# Grazing-incidence diffraction from planes normal to the surface

An X-ray beam that meets a crystal at a small glancing angle can at the same time satisfy the Bragg condition for lattice planes standing normal to the surface. Two beams then leave the surface: the **specular** beam, and the **specular-diffracted** beam, which is turned about the surface normal through twice the Bragg angle. This page derives both amplitudes in two-beam dynamical theory. At the Bragg setting the problem separates into two Fresnel problems, one for each wavefield in the crystal, and each wavefield has its own critical angle.

## 1. Premises and conventions

Plane waves are written $\exp[i(\mathbf K\cdot\mathbf r-\omega t)]$, and the vacuum wavenumber is $k=\omega/c=2\pi/\lambda$. With this sign, absorption corresponds to a positive imaginary part of the susceptibility. A prime marks a real part and a double prime an imaginary part. Reciprocal-lattice vectors include the factor $2\pi$, so planes of spacing $d$ have $h=2\pi/d$, and the Bragg angle is defined by $\sin\theta_B=h/2k$.

1. **Perfect half-space.** The region $z<0$ is vacuum. A non-magnetic crystal fills $z>0$, so $z$ points inward. Its susceptibility is linear, local, scalar and periodic up to the flat surface: $\chi(\mathbf r)=\sum_{\mathbf g}\chi_g\,e^{i\mathbf g\cdot\mathbf r}$.
2. **Planes normal to the surface.** The reflection vector lies in the surface, $\mathbf h=h\,\hat{\mathbf x}$.
3. **Two beams.** The incident wave is a monochromatic plane wave. In the crystal we keep the Fourier components with wavevectors $\mathbf K_0$ and $\mathbf K_h=\mathbf K_0+\mathbf h$ and drop the others.
4. **Small angles and weak susceptibility.** The glancing angle $\Phi$ is small. We treat $\Phi^2$, the $|\chi_g|$ and the deviation parameter $\alpha$ of Section 2 as small quantities of one order, and keep the leading order of each equation. The Bragg angle is close to neither $0$ nor $\pi/2$.
5. **Symmetric reflection.** We take $\chi_h=\chi_{-h}$, which holds when the plane $x=0$ contains an inversion centre. We also take $\chi_0'<\chi_h'<0$ and $\chi_0''\ge|\chi_h''|$.

Moving the origin by $d/2$ along $x$ reverses the sign of $\chi_h$, so the choice $\chi_h'<0$ fixes the origin. It places the minima of the term $2\chi_h'\cos hx$ of $\chi'$ on the planes $x=nd$, with $n$ an integer. We call these the lattice planes.

## 2. Geometry of the beams

Let $\theta$ be the angle between the lattice planes and the projection of the incident wavevector on the surface. The incident wavevector is then

$$\mathbf k_0=\mathbf k_\parallel+k\sin\Phi\,\hat{\mathbf z},\qquad \mathbf k_\parallel=k\cos\Phi\,(-\sin\theta\,\hat{\mathbf x}+\cos\theta\,\hat{\mathbf y}).$$

The boundary conditions must hold at every point of the surface, so waves that are matched there share a tangential wavevector. By premises 2 and 3 there are two such vectors: $\mathbf k_\parallel$, which defines beam $0$, and $\mathbf k_\parallel+\mathbf h$, which defines beam $h$.

We measure the deviation from the Bragg condition by

$$\alpha=\frac{|\mathbf k_0+\mathbf h|^2-k^2}{k^2}=4\sin\theta_B\,(\sin\theta_B-\cos\Phi\,\sin\theta).\tag{1}$$

Because $\mathbf h$ has no $z$ component, this gives $|\mathbf k_\parallel+\mathbf h|^2=k^2(\cos^2\Phi+\alpha)$. The diffracted wave in vacuum has wavenumber $k$, so its exit angle $\Phi_h$ obeys $\sin^2\Phi_h=\sin^2\Phi-\alpha$. For small angles,

$$\Phi_h^2=\Phi^2-\alpha.\tag{2}$$

The **Bragg setting** is defined by $\alpha=0$, that is, by $\cos\Phi\sin\theta=\sin\theta_B$. At this setting the two outgoing beams leave at the same glancing angle, $\Phi_h=\Phi$. Expanding Eq. (1) to first order in $\theta-\theta_B$ and in $\Phi^2$ gives

$$\alpha=-2\sin2\theta_B\left(\theta-\theta_B-\tfrac12\Phi^2\tan\theta_B\right).\tag{3}$$

A scan of $\Phi$ therefore stays at the Bragg setting when the azimuth follows $\theta=\theta_B+\tfrac12\Phi^2\tan\theta_B$.

## 3. Field equations in the crystal

Maxwell's equations for a non-magnetic medium give $\nabla\times\nabla\times\mathbf E=k^2(1+\chi)\mathbf E$. We work with $\mathbf D=(1+\chi)\mathbf E$, the displacement divided by $\varepsilon_0$. It has zero divergence, so each of its plane-wave components is transverse. To first order in $\chi$ we have $\mathbf E=\mathbf D-\chi\mathbf D$, and with $\nabla\times\nabla\times\mathbf D=-\nabla^2\mathbf D$ the wave equation becomes

$$\nabla^2\mathbf D+k^2\mathbf D=-\nabla\times\nabla\times(\chi\mathbf D).$$

Insert $\mathbf D=\mathbf D_0e^{i\mathbf K_0\cdot\mathbf r}+\mathbf D_he^{i\mathbf K_h\cdot\mathbf r}$. Acting on a plane wave $\mathbf V e^{i\mathbf K\cdot\mathbf r}$, the double curl replaces $\mathbf V$ by $K^2\mathbf V_\perp$, where $\mathbf V_\perp$ is the part of $\mathbf V$ perpendicular to $\mathbf K$. Collecting the terms with wavevector $\mathbf K_g$, for $g=0$ and $g=h$, gives

$$(K_g^2-k^2)\,\mathbf D_g=K_g^2\sum_{g'=0,h}\chi_{g-g'}\,(\mathbf D_{g'})_{\perp}.\tag{4}$$

The right side is already of first order in $\chi$, so premise 4 lets us replace the factor $K_g^2$ there by $k^2$.

**Polarisation.** Let $\hat{\mathbf t}_g$ be the unit vector along the tangential wavevector of beam $g$. To leading order $\mathbf K_0$ and $\mathbf K_h$ lie in the surface plane, along $\hat{\mathbf t}_0$ and $\hat{\mathbf t}_h$, and enclose the angle $2\theta_B$. We choose the polarisation vectors $\mathbf e_g=\hat{\mathbf z}$ for the $\sigma$ state and $\mathbf e_g=\hat{\mathbf z}\times\hat{\mathbf t}_g$ for the $\pi$ state. The $\sigma$ vector is perpendicular to both $\pi$ vectors, so Eq. (4) does not mix the two states. Within one state the beams couple through the polarisation factor

$$C=\mathbf e_0\cdot\mathbf e_h=\begin{cases}1&(\sigma),\\ \cos2\theta_B&(\pi).\end{cases}$$

**Normal components.** Write $\mathbf K_0=\mathbf k_\parallel+ku\,\hat{\mathbf z}$, where the dimensionless number $u$ is to be found. By premise 2, $\mathbf K_h$ has the same normal component $k_z=ku$. It follows that

$$K_0^2-k^2=k^2(u^2-\Phi^2),\qquad K_h^2-k^2=k^2(u^2-\Phi^2+\alpha).$$

Put $\mathbf D_g=D_g\mathbf e_g$, take the scalar product of Eq. (4) with $\mathbf e_g$, and use $\chi_{-h}=\chi_h$. The result is the pair of equations

$$\begin{aligned}(u^2-\Phi^2-\chi_0)\,D_0&=C\chi_h\,D_h,\\ (u^2-\Phi^2+\alpha-\chi_0)\,D_h&=C\chi_h\,D_0.\end{aligned}\tag{5}$$

## 4. The two wavefields

Equations (5) have a non-zero solution when their determinant vanishes:

$$(u^2-\Phi^2-\chi_0)(u^2-\Phi^2+\alpha-\chi_0)=C^2\chi_h^2.$$

This is a quadratic in $u^2$, with roots

$$u^2=\Phi^2+\chi_0-\frac{\alpha}{2}\pm\sqrt{\frac{\alpha^2}{4}+C^2\chi_h^2}.\tag{6}$$

For real $\chi_h$ the two terms under the root are equal at $|\alpha|=2|C\chi_h'|$. By Eq. (3) this corresponds to an azimuthal offset from the Bragg setting of

$$\Delta\theta=\frac{|C\chi_h'|}{\sin2\theta_B}.\tag{7}$$

From here on we set $\alpha=0$. The upper sign will belong to branch 1 and the lower sign to branch 2. Equation (6) gives the normal wavevector components

$$\boxed{\,k_{z,j}=ku_j,\qquad u_{1,2}=\sqrt{\Phi^2+\chi_0\pm C\chi_h}\,}\tag{8}$$

By premise 5, $\operatorname{Im}u_j^2=\chi_0''\pm C\chi_h''\ge0$, so each $u_j^2$ has a square root with $\operatorname{Re}u_j\ge0$ and $\operatorname{Im}u_j\ge0$. We take this root. The opposite root grows with depth or carries energy towards the surface from inside, and a half-space lit from the vacuum contains no such wave.

Substituting Eq. (8) into Eq. (5) gives $D_h=D_0$ on branch 1 and $D_h=-D_0$ on branch 2. Each branch is therefore a **wavefield**: two plane waves locked together with a single amplitude $A_j$. Its intensity is

$$|\mathbf D|^2=|A_j|^2\,\bigl|\mathbf e_0\pm\mathbf e_he^{ihx}\bigr|^2e^{-z/\Lambda_j}=2|A_j|^2\,(1\pm C\cos hx)\,e^{-z/\Lambda_j},$$

where the depth at which the intensity has fallen by the factor $e$ is

$$\Lambda_j=\frac{1}{2k\operatorname{Im}u_j}.\tag{9}$$

We take $C>0$ in what follows; for $C<0$ the two branches exchange roles. Branch 1 then has its antinodes on the lattice planes, and branch 2 has them midway between the planes. Averaging the susceptibility over a unit cell with these standing-wave patterns as weights gives

$$\bigl\langle\chi(\mathbf r)\,(1\pm C\cos hx)\bigr\rangle=\chi_0\pm\tfrac12C(\chi_h+\chi_{-h})=\chi_0\pm C\chi_h.$$

These are the combinations in Eq. (8). Each wavefield is thus refracted as if it had entered a uniform medium whose susceptibility is the average that its own standing wave samples.

**Critical angles.** We define the critical angle $\Phi_j$ of a branch by $\operatorname{Re}u_j^2=0$, which gives $\Phi_j^2=-\chi_0'\mp C\chi_h'$. With the signs of premise 5,

$$\boxed{\,\Phi_1=\sqrt{|\chi_0'|+|C\chi_h'|},\qquad \Phi_2=\sqrt{|\chi_0'|-|C\chi_h'|}\,}\tag{10}$$

Without absorption $u_j^2=\Phi^2-\Phi_j^2$, so branch $j$ is evanescent below $\Phi_j$ and propagates above it. The wavefield with antinodes on the lattice planes has the larger critical angle. The two angles lie on either side of $\Phi_c=\sqrt{|\chi_0'|}$, the critical angle for $\chi_h=0$.

## 5. Boundary conditions

The tangential components of $\mathbf E$ and $\mathbf H$ are continuous at $z=0$, separately for beam $0$ and beam $h$. To express this through the amplitudes, consider one plane wave of amplitude $D$ and wavevector $k(\hat{\mathbf t}+u\hat{\mathbf z})$, on either side of the surface. Let $\hat{\mathbf s}=\hat{\mathbf z}\times\hat{\mathbf t}$, and measure $\mathbf H$ in units such that $\mathbf H=(\mathbf K/k)\times\mathbf E$. To leading order $\mathbf E=\mathbf D$, and the tangential fields are as follows.

- **$\sigma$ state.** The field points along $\hat{\mathbf z}$, with a small tilt that keeps it transverse. The tilt gives $E_t=-uD$, and the cross product gives $H_s=-D$.
- **$\pi$ state.** The field points along $\hat{\mathbf s}$, so $E_s=D$. The cross product gives $H_t=-uD$.

Both states lead to the same rule. For each beam, the sums

$$F_g=\sum D,\qquad G_g=\sum uD,\tag{11}$$

taken over the plane waves of that beam, have the same values on the two sides of the surface.

Let the incident amplitude be $1$, the specular amplitude $r_s$ and the specular-diffracted amplitude $r_h$. Beam $h$ has no incident wave. With the tangential phase factors left out, the fields at the Bragg setting are

| Beam | Vacuum, $z<0$ | Crystal, $z>0$ |
|---|---|---|
| $0$ | $e^{ik\Phi z}+r_se^{-ik\Phi z}$ | $A_1e^{iku_1z}+A_2e^{iku_2z}$ |
| $h$ | $r_he^{-ik\Phi z}$ | $A_1e^{iku_1z}-A_2e^{iku_2z}$ |

Continuity of the sums (11) gives four equations for the four unknowns:

$$\begin{aligned}1+r_s&=A_1+A_2, &\qquad \Phi\,(1-r_s)&=u_1A_1+u_2A_2,\\ r_h&=A_1-A_2, &\qquad -\Phi\,r_h&=u_1A_1-u_2A_2.\end{aligned}\tag{12}$$

## 6. The reflected amplitudes

Adding the second row of Eqs. (12) to the first removes $A_2$:

$$1+(r_s+r_h)=2A_1,\qquad \Phi\,[1-(r_s+r_h)]=2u_1A_1.$$

Subtracting the second row from the first removes $A_1$:

$$1+(r_s-r_h)=2A_2,\qquad \Phi\,[1-(r_s-r_h)]=2u_2A_2.$$

Each pair has the form $1+r=t$, $\Phi(1-r)=ut$, which is the Fresnel problem of a uniform medium at grazing incidence. Eliminating $t$ gives $\Phi(1-r)=u(1+r)$, so the Fresnel coefficients of branch $j$ are

$$r_j=\frac{\Phi-u_j}{\Phi+u_j},\qquad t_j=\frac{2\Phi}{\Phi+u_j}.\tag{13}$$

Hence $r_s+r_h=r_1$, $r_s-r_h=r_2$ and $A_j=t_j/2$. Under premises 1 to 5 and at $\alpha=0$, the amplitudes are

$$\boxed{\,r_s=\frac{r_1+r_2}{2},\qquad r_h=\frac{r_1-r_2}{2}\,}\tag{14}$$

The factors $1/2$ come from the decomposition of the incident wave. Written as a pair of amplitudes for beams $0$ and $h$, it is $(1,0)=\tfrac12(1,1)+\tfrac12(1,-1)$. The two patterns reflect independently, with coefficients $r_1$ and $r_2$, and their contributions to beam $h$ have opposite signs. Moving the origin by $d/2$ exchanges $u_1$ and $u_2$, which leaves $r_s$ unchanged and reverses the sign of $r_h$.

Putting Eq. (14) over a common denominator and using $u_1^2-u_2^2=2C\chi_h$ gives

$$r_s=\frac{\Phi^2-u_1u_2}{(\Phi+u_1)(\Phi+u_2)},\qquad r_h=\frac{\Phi\,(u_2-u_1)}{(\Phi+u_1)(\Phi+u_2)}=\frac{-2C\chi_h\,\Phi}{(\Phi+u_1)(\Phi+u_2)(u_1+u_2)}.\tag{15}$$

## 7. Consequences

### Energy balance

Both outgoing beams leave at the angle of incidence, so their reflectivities are $R_s=|r_s|^2$ and $R_h=|r_h|^2$. The cross terms cancel in the sum:

$$R_s+R_h=\tfrac12\left(|r_1|^2+|r_2|^2\right).\tag{16}$$

With the fields of Section 5, the normal component of the Poynting vector, averaged over one period in $x$, is proportional to $\sum_g\operatorname{Re}(F_g^*G_g)$. The incident wave contributes $\Phi$. Just inside the crystal the terms that mix $A_1$ and $A_2$ cancel between the two beams, leaving $2\sum_j|A_j|^2\operatorname{Re}u_j$. The fraction of the incident flux that enters the crystal is therefore

$$T=\sum_{j=1,2}\frac{2\Phi\operatorname{Re}u_j}{|\Phi+u_j|^2}.\tag{17}$$

Equation (13) gives $1-|r_j|^2=4\Phi\operatorname{Re}u_j/|\Phi+u_j|^2$. Together with Eqs. (16) and (17) this yields $R_s+R_h+T=1$, with or without absorption.

### Three angular ranges without absorption

For real $\chi_0$ and $\chi_h$, the critical angles divide the range of $\Phi$ into three parts.

**Below both critical angles, $\Phi<\Phi_2$.** Here $u_j=i\kappa_j$ with $\kappa_j=\sqrt{\Phi_j^2-\Phi^2}$. Then $r_j=e^{-2i\psi_j}$ with $\psi_j=\arccos(\Phi/\Phi_j)$, and

$$R_s=\cos^2(\psi_1-\psi_2),\qquad R_h=\sin^2(\psi_1-\psi_2).$$

Reflection is total, and the phase difference of the two branches divides the flux between the beams. The difference $\psi_1-\psi_2$ starts from zero, stays below $\pi/2$, and has the positive derivative $1/\kappa_2-1/\kappa_1$. Thus $R_h$ rises with $\Phi$.

**Between the critical angles, $\Phi_2<\Phi<\Phi_1$.** Now $u_2$ is real and $u_1=i\kappa_1$. Since $|r_1|=1$, Eq. (16) shows that at least half of the flux is reflected. In Eq. (15) we have $|u_2-u_1|^2=\Phi_1^2-\Phi_2^2$ and $|\Phi+u_1|^2=\Phi_1^2$, so

$$R_h=\frac{\Phi_1^2-\Phi_2^2}{\Phi_1^2\,(1+u_2/\Phi)^2}.$$

The ratio $u_2/\Phi=\sqrt{1-\Phi_2^2/\Phi^2}$ grows with $\Phi$, so $R_h$ falls.

**Above both critical angles, $\Phi>\Phi_1$.** Both $u_j$ are real, and Eq. (15) becomes

$$r_h=\frac{\Phi_1^2-\Phi_2^2}{(1+u_1/\Phi)(\Phi+u_2)(u_1+u_2)}.$$

Each factor in the denominator grows with $\Phi$, so $R_h$ continues to fall.

The specular-diffracted reflectivity of a non-absorbing crystal therefore peaks at the lower critical angle. Setting $u_2=0$ gives the peak value

$$R_h^{\max}=1-\frac{\Phi_2^2}{\Phi_1^2}=\frac{2|C\chi_h'|}{|\chi_0'|+|C\chi_h'|}.\tag{18}$$

### Weak coupling and large angles

Let $u_0=\sqrt{\Phi^2+\chi_0}$, and let $r_0$ and $t_0$ be the coefficients (13) formed with $u_0$. For $|C\chi_h|\ll|u_0|^2$, Eq. (15) gives, to first order in $\chi_h$,

$$r_s=r_0,\qquad r_h=-\frac{C\chi_h\,t_0^2}{4\Phi u_0}.$$

At $\chi_h=0$ the diffracted beam vanishes and the Fresnel reflection of a uniform medium remains. For $\Phi^2\gg|\chi_0|$ we have $u_0\to\Phi$ and $t_0\to1$, so $r_h\to-C\chi_h/4\Phi^2$ and $R_h$ falls as $\Phi^{-4}$.

### Absorption of the two wavefields

The imaginary part of $u_j^2$ is $2\operatorname{Re}u_j\operatorname{Im}u_j=\chi_0''\pm C\chi_h''$. When it is non-zero, Eq. (9) can be written as

$$\Lambda_{1,2}=\frac{\operatorname{Re}u_{1,2}}{k\,(\chi_0''\pm C\chi_h'')}.\tag{19}$$

For $\chi_h''>0$ the term $2\chi_h''\cos hx$ of $\chi''$ has its maxima on the lattice planes. Branch 2, whose intensity minima lie on those planes, then has the smaller absorption term in the denominator.

## 8. Numerical illustration: a model of sapphire $11\bar20$ on the basal plane

We represent a basal-plane sapphire wafer by a model crystal that obeys premises 1 to 5. Its lattice parameter and susceptibilities are assumed round values, so the results below belong to the model.

The crystal is described on hexagonal axes. The vectors $\mathbf a_1$ and $\mathbf a_2$ have length $a$, enclose the angle $2\pi/3$ and span the surface, and $\mathbf c$ is normal to it. The $11\bar20$ reflection is defined by $\mathbf h\cdot\mathbf a_1=\mathbf h\cdot\mathbf a_2=2\pi$ and $\mathbf h\cdot\mathbf c=0$. These conditions give $\mathbf h=(4\pi/a^2)(\mathbf a_1+\mathbf a_2)$, which lies in the surface as premise 2 requires. Since $|\mathbf a_1+\mathbf a_2|=a$, the plane spacing is $d=a/2$.

We use $\sigma$ polarisation, so $C=1$, at the wavelength $\lambda=$ 0.15 nm. The assumed parameters are:

- lattice parameter $a=$ 0.48 nm;
- mean susceptibility $\chi_0'=$ -2.5 × 10⁻⁵ and $\chi_0''=$ 3 × 10⁻⁷;
- Fourier coefficient $\chi_h'=$ -4 × 10⁻⁶ and $\chi_h''=$ 2 × 10⁻⁷.

The plane spacing is $d=$ 0.240 nm and the Bragg angle is $\theta_B=$ 18.2 degrees. Equation (10) gives the critical angles $\Phi_2=$ 4.58 mrad and $\Phi_1=$ 5.39 mrad, on either side of $\Phi_c=$ 5 mrad. At $\Phi=$ 5 mrad the Bragg setting lies 4.11 µrad above $\theta_B$ in azimuth, by Eq. (3). The azimuthal scale of Eq. (7) is $\Delta\theta=$ 6.74 µrad.

The table follows from Eqs. (8), (9), (13), (14) and (17), with absorption included and $\alpha=0$ in every row.

| $\Phi$ (mrad) | $R_s$ | $R_h$ | $T$ | $\Lambda_1$ (nm) | $\Lambda_2$ (nm) |
|---|---|---|---|---|---|
| 3 | 0.970 | 0.0148 | 0.0155 | 2.67 | 3.45 |
| 4.58 ($\Phi_2$) | 0.677 | 0.207 | 0.116 | 4.22 | 53.4 |
| 5 | 0.425 | 0.125 | 0.449 | 5.96 | 478 |
| 5.39 ($\Phi_1$) | 0.324 | 0.0697 | 0.606 | 23.9 | 675 |
| 8 | 0.0155 | 6.43 × 10⁻⁴ | 0.984 | 282 | 1570 |

In the first row both wavefields are evanescent and decay within a few nanometres, and the two outgoing beams together carry 98.4 % of the incident flux. At $\Phi_2$, Eq. (18) gives $R_h^{\max}=$ 0.276 without absorption, and the assumed absorption lowers the reflectivity at this angle to 0.207.

The fractions $R_s$, $R_h$ and $T$ of the incident flux are plotted against $\Phi$ near the critical angles, for $\sigma$ polarisation at $\alpha=0$ and with the assumed absorption. The specular-diffracted reflectivity peaks close to $\Phi_2$ and stays below the horizontal line, which marks the value of Eq. (18) for a non-absorbing crystal. Just above each critical angle $R_s$ drops and $T$ rises steeply, as one more wavefield begins to carry flux into the crystal.

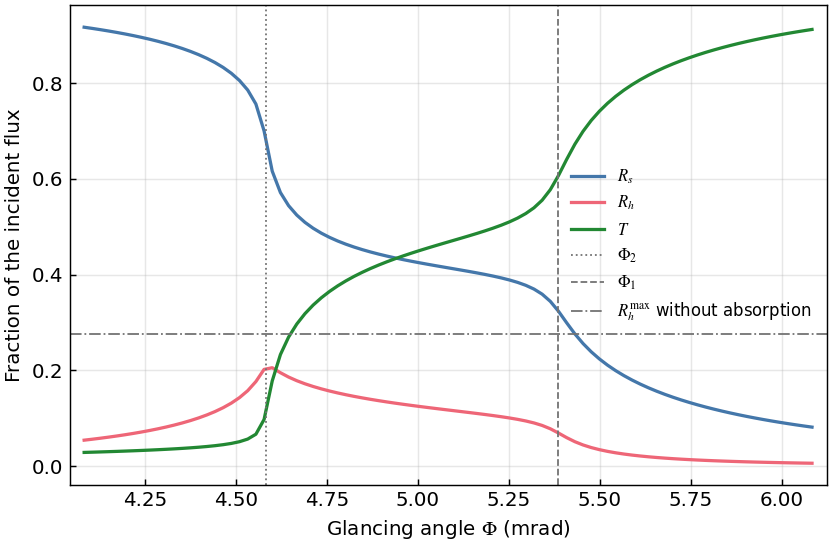

In the third row branch 2 propagates while branch 1 is still evanescent, so branch 2 reaches 80 times as deep. In the last row both branches propagate, and the ratio of their depths is 5.54. By Eq. (19) this ratio is the product of the refraction factor $\operatorname{Re}u_2/\operatorname{Re}u_1=$ 1.11 and the absorption factor $(\chi_0''+\chi_h'')/(\chi_0''-\chi_h'')=$ 5.